**Kitaev coupling on a right-angle bond of two edge-sharing octahedra (Jackeli–Khaliullin)**

**Result**

Two Ir⁴⁺ ions i and j in edge-sharing octahedra each carry one hole in the j = 1/2 doublet of the t2g shell. The two Ir–O–Ir paths form a square plaquette with normal γ. The effective Hamiltonian of the bond is

H = C + K Sᵢ^γ Sⱼ^γ,

K = −(8/3) t² JH / [(U − 3JH)(U − JH)],

C = −(t²/9) [7/(U − 3JH) + 5/(U − JH)].

Here S is the pseudospin 1/2 of the doublet, with eigenvalues ±1/2 of each component. U is the repulsion of two holes in one orbital, JH > 0 is Hund's coupling with U > 3JH, and t is the hopping amplitude between yz on one ion and zx on the other. A negative K favours parallel pseudospin components along γ. The bond has no Heisenberg term: the components perpendicular to γ do not appear.

The four levels of the bond are two parallel states at C + K/4 and two antiparallel states at C − K/4, separated by |K|/2. For JH → 0 at fixed U and t, K tends to −(8/3) t² JH/U², so the coupling vanishes with Hund's coupling.

For a model bond with assumed values t = 0.1 eV, U = 2.5 eV and JH = 0.3 eV, the two denominators are 1.60 eV and 2.20 eV. The formula gives K = −2.27 meV, and the level separation is 1.14 meV. These are values of the model, in the limit stated below.

How far does the linear law for small JH carry? The plot shows K from the full formula and its limit −(8/3) t² JH/U² against JH, with t = 0.1 eV and U = 2.5 eV held fixed. The curves merge as JH → 0, but the full coupling grows faster in magnitude, and at the JH of the model bond it is already 1.8 times the linear value.

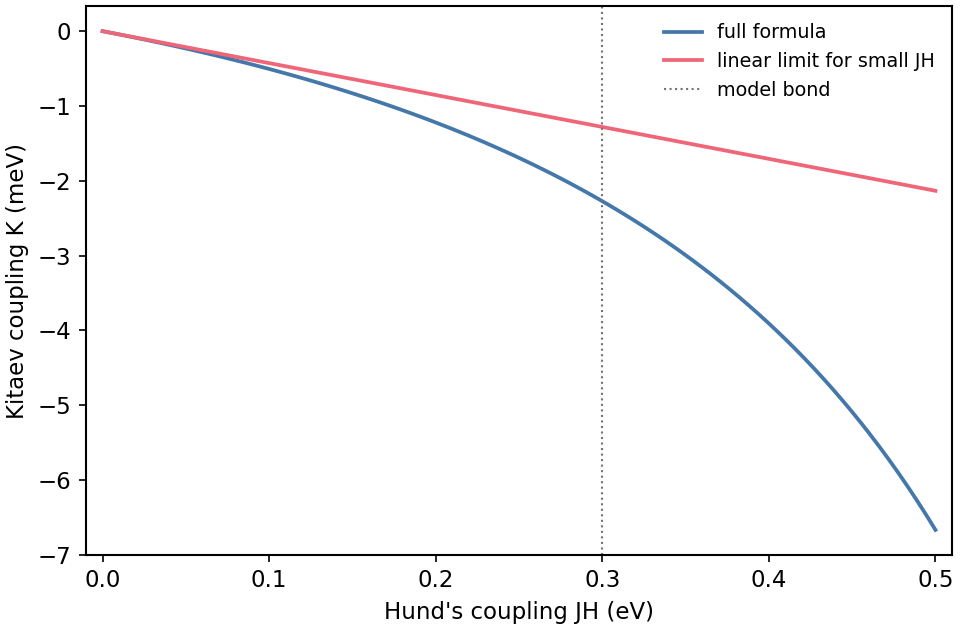

**Model of the bond**

*Geometry.* The setting is an edge-sharing bond of post-perovskite CaIrO₃, idealised to two regular octahedra with common cubic axes x, y, z. Ion i sits at (0, 0, 0), ion j at (d, d, 0), and the shared oxygens at (d, 0, 0) and (0, d, 0). The plaquette lies in the xy plane, so γ = z. With formal charges Ca²⁺ and O²⁻ the iridium ion is Ir⁴⁺ with five 5d electrons. All five are taken to occupy the t2g shell, which leaves one hole per ion.

*Hole states.* The orbitals yz, zx and xy are labelled μ = x, y, z. A hole is labelled by the time reverse of the missing electron's state. In this convention the spin–orbit coupling of a hole is λ l·s with λ > 0, where l is an effective angular momentum 1 with matrix elements (l_k)_μν = −i ε_kμν. Its levels are j = 1/2 at −λ and j = 3/2 at +λ/2. The lower doublet is

|m̃⟩ = V|m⟩ = (1/√3) Σ_μ |μ⟩ σ_μ|m⟩, m = ↑, ↓,

with Pauli matrices σ_μ. The pseudospin S = σ/2 acts on m.

*Hopping.* At the oxygen (d, 0, 0), the p_z orbital has π overlap with zx of ion i and with yz of ion j. The amplitudes are v and −v, because the oxygen lies on the +x side of i and on the −y side of j. At (0, d, 0), p_z connects yz of i to zx of j, again with amplitudes v and −v. Eliminating a filled p level that lies Δ below the d level gives each path an electron amplitude −v²/Δ, hence a hole amplitude t = v²/Δ. The xy orbitals of i and j overlap with different p orbitals of each oxygen and obtain no hopping. The hopping therefore acts on the orbital label of the moving hole as

T|x⟩ = |y⟩, T|y⟩ = |x⟩, T|z⟩ = 0,

multiplied by t, with spin conserved.

*Interaction.* Two holes on one ion repel with U in the same orbital and with U − 2JH in different orbitals. Exchange and pair hopping between orbitals both have amplitude JH. The two-hole energies follow:

- Spin triplets, in two different orbitals: E₁ = U − 3JH.
- Spin singlets in two different orbitals: E₂ = U − JH.
- Spin singlets with both holes in one orbital: the diagonal element is U and each off-diagonal element is JH. The eigenvalues are E₂ = U − JH, twice, and E₃ = U + 2JH for the symmetric sum |xx⟩ + |yy⟩ + |zz⟩.

*Second order.* A hop takes the bond from one hole per ion to two holes on one ion and none on the other. First order vanishes, and second order gives

H = −Σ_n P H_t |n⟩⟨n| H_t P / E_n,

where H_t is the hopping, P projects onto the two doublets and n runs over the two-hole states. The spin–orbit energy is dropped from E_n, which is the limit in which U − 3JH and JH lie well above λ.

*Notation for the pair.* Let X = σx⊗σx, Y = σy⊗σy and Z = σz⊗σz, where the first factor acts on i and the second on j. They commute, each squares to 1, and XY = −Z, XZ = −Y, YZ = −X. The triplet and singlet projectors are P_T = (3 + X + Y + Z)/4 and P_S = (1 − X − Y − Z)/4. The interchange of the two spins is Π = P_T − P_S = (1 + X + Y + Z)/2.

**First derivation: sorting the two-hole state by spin and orbital**

Let the hole of j hop to i. Write c†_μ(u) for the creation on ion i of a hole in orbital μ with spinor u. The pseudospin state |m n⟩ becomes

(t/3) Σ_μ c†_μ(σ_μ m) [c†_y(σ_x n) + c†_x(σ_y n)] |0⟩.

For a general pair state χ, each orbital occupation defines a channel. The weight of a channel is an operator on χ, quoted here without the common factor t²/9.

*Channel (a), orbitals z and x.* The spin state is (σz⊗σy)χ. Conjugation with σz⊗σy leaves X unchanged and reverses Y and Z. The weights are

triplet (3 + X − Y − Z)/4, singlet (1 − X + Y + Z)/4.

*Channel (b), orbitals z and y.* The spin state is (σz⊗σx)χ. Conjugation leaves Y unchanged and reverses X and Z:

triplet (3 − X + Y − Z)/4, singlet (1 + X − Y + Z)/4.

*Channel (c), orbitals x and y.* Two terms contribute, c†_x(σx m)c†_y(σx n) and c†_y(σy m)c†_x(σy n). Reordering the second gives a minus sign and interchanges the spins, so the spin state is (X − ΠY)χ. Since Π is +1 on triplets and −1 on the singlet, the triplet part is P_T(X − Y)χ and the singlet part is P_S(X + Y)χ. On the singlet X = Y = −1. Hence X − Y annihilates it, and X + Y equals −2 there. The weights are

triplet (X − Y)² = 2 − 2XY = 2 + 2Z, singlet 4P_S = 1 − X − Y − Z.

*Channel (d), both holes in one orbital.* The occupation xx comes with (σx⊗σy)χ and the occupation yy with (σy⊗σx)χ. The Pauli principle keeps the singlet |s⟩ = (|↑↓⟩ − |↓↑⟩)/√2, and the amplitude of the normalised state c†_μ↑c†_μ↓|0⟩ is √2 times the overlap with |s⟩. With |t₀⟩ = (|↑↓⟩ + |↓↑⟩)/√2,

(σx⊗σy)|s⟩ = −i|t₀⟩, (σy⊗σx)|s⟩ = +i|t₀⟩.

The amplitudes of xx and yy are therefore i√2⟨t₀|χ⟩ and −i√2⟨t₀|χ⟩. They are opposite, so the state is proportional to |xx⟩ − |yy⟩. It is orthogonal to the symmetric sum, so E₃ does not enter, and its energy is E₂. Its weight is

4|t₀⟩⟨t₀| = 1 + X + Y − Z.

*Sum.* The triplet weights, all with energy E₁, add up to

W_T = (6 − 2Z)/4 + 2 + 2Z = (7 + 3Z)/2.

The singlet weights, all with energy E₂, add up to

W_S = (2 + 2Z)/4 + (1 − X − Y − Z) + (1 + X + Y − Z) = (5 − 3Z)/2.

The terms in X and Y cancel between channels (c) and (d). The hop of the hole of i to j gives the same expression with i and j interchanged, and Z is symmetric under this interchange. Both hops together yield

H = −(t²/9) [(7 + 3Z)/E₁ + (5 − 3Z)/E₂].

With Z = 4 Sᵢ^z Sⱼ^z the coefficient of Sᵢ^z Sⱼ^z is

K = −(4/3) t² (1/E₁ − 1/E₂) = −(4/3) t² · 2JH/(E₁E₂) = −(8/3) t² JH / [(U − 3JH)(U − JH)].

The part without Z is C. This completes the first derivation.

**Second derivation: total angular momentum and a mean value of the spin**

This route treats the moving hole in the j basis and replaces the sum over multiplets by one mean value.

*Step 1: the two paths cancel within the doublet.* Let F = TV, so that the hole arriving on i from pseudospin state n is

F|n⟩ = (1/√3)(|y⟩σx|n⟩ + |x⟩σy|n⟩).

Its overlap with the doublet is

V†F = (1/3)(σyσx + σxσy) = 0.

The arriving hole is therefore entirely in j = 3/2. Its norm is F†F = (1/3)(σx² + σy²) = 2/3.

*Step 2: one multiplet is out of reach.* Ion i now holds one j = 1/2 hole and one j = 3/2 hole, so its total angular momentum is 1 or 2. The state with energy E₃ has zero orbital momentum and zero spin, hence total angular momentum 0. It has no overlap with the state produced by the hop.

*Step 3: the inverse energy becomes linear in the spin.* On the remaining states the interaction has the two eigenvalues E₁ for total spin 1 and E₂ for total spin 0. With the total spin operator **S**² of the two holes, which equals 2 or 0,

H_int = E₂ − JH **S**².

An operator with the two eigenvalues E₁ and E₂ obeys 1/H_int = (E₁ + E₂ − H_int)/(E₁E₂). Therefore

1/H_int = (E₁ + JH **S**²)/(E₁E₂).

What remains is the mean value of **S**² = 3/2 + 2 s₁·s₂ in the state with one hole in V|m⟩ and one in F|n⟩.

*Step 4: direct and exchange parts.* Because V†F = 0, antisymmetrisation does not change the norm, which stays 2/3. The matrix element of s₁·s₂ between |m n⟩ and |m′ n′⟩ is

(1/4) Σ_k [⟨m|V†σ_kV|m′⟩⟨n|F†σ_kF|n′⟩ − ⟨m|V†σ_kF|n′⟩⟨n|F†σ_kV|m′⟩].

The Pauli algebra gives the required matrices:

- V†σ_kV = (1/3) Σ_μ σ_μσ_kσ_μ = −σ_k/3 for each k.
- F†σ_kF = (1/3)(σxσ_kσx + σyσ_kσy), which is 0 for k = x and k = y, and −2σz/3 for k = z.
- V†σ_kF = (1/3)(σyσ_kσx + σxσ_kσy), which is 2σy/3 for k = x, 2σx/3 for k = y, and 0 for k = z.

The direct part is (1/4)(−1/3)(−2/3)Z = Z/18.

In the exchange part the final states appear in interchanged order, which is the action of Π. The part equals −(1/9)(X + Y)Π. With the products of X, Y and Z given above,

(X + Y)Π = (1/2)[X + Y + (2 − 2Z) − Y − X] = 1 − Z.

The exchange part is thus −(1 − Z)/9, and the sum is

s₁·s₂ → Z/18 − (1 − Z)/9 = Z/6 − 1/9.

The mean value of the total spin squared follows:

**S**² → (3/2)(2/3) + 2(Z/6 − 1/9) = 7/9 + Z/3.

*Step 5: assembly.* The hop from j to i contributes

−[t²/(E₁E₂)] [(2/3)E₁ + JH(7/9 + Z/3)].

The reverse hop contributes the same amount, so

H = −[t²/(E₁E₂)] [(4/3)E₁ + (14/9)JH + (2/3)JH Z].

With Z = 4 Sᵢ^z Sⱼ^z the coupling is K = −(8/3) t² JH/(E₁E₂), as stated. Inserting E₂ = E₁ + 2JH in the constant turns it into −(t²/9)(7/E₁ + 5/E₂), which is C. This completes the second derivation.

**What the routes assume**

*Premises common to both:*

- The octahedra are regular, the Ir–O–Ir angles are right angles, and the t2g orbitals are split by spin–orbit coupling alone.
- Hopping runs through the oxygen p_z orbitals. Direct hopping between the ions, the eg orbitals and states with two holes on the oxygens are left out.
- The scales are ordered as t ≪ U − 3JH, so that second order is used, and t²/(U − 3JH) ≪ λ, so that each ion stays in its doublet.
- λ lies well below JH and U − 3JH, so that it is dropped from the two-hole energies.
- The interaction is invariant under rotations of the three orbitals, which fixes the inter-orbital repulsion at U − 2JH.

*First route.* It takes as input the energy of every two-hole state reached. It does not presuppose that hopping within the doublet vanishes. The absence of X and Y rests on the equal energy E₂ of the singlets in channels (c) and (d). The absence of E₃ rests on the opposite amplitudes of xx and yy.

*Second route.* It takes V†F = 0 as its starting point, and so relies on the equal amplitudes of the two paths. If the path from x to y had amplitude t₁ and the path from y to x had amplitude t₂, the hopping within the doublet would be i(t₂ − t₁)σz/3, and Steps 2 to 4 would not apply as written. The route also needs total angular momentum as a label of the two-hole states, and an interaction with two eigenvalues on the states reached. It does not need the weights of the separate orbital channels.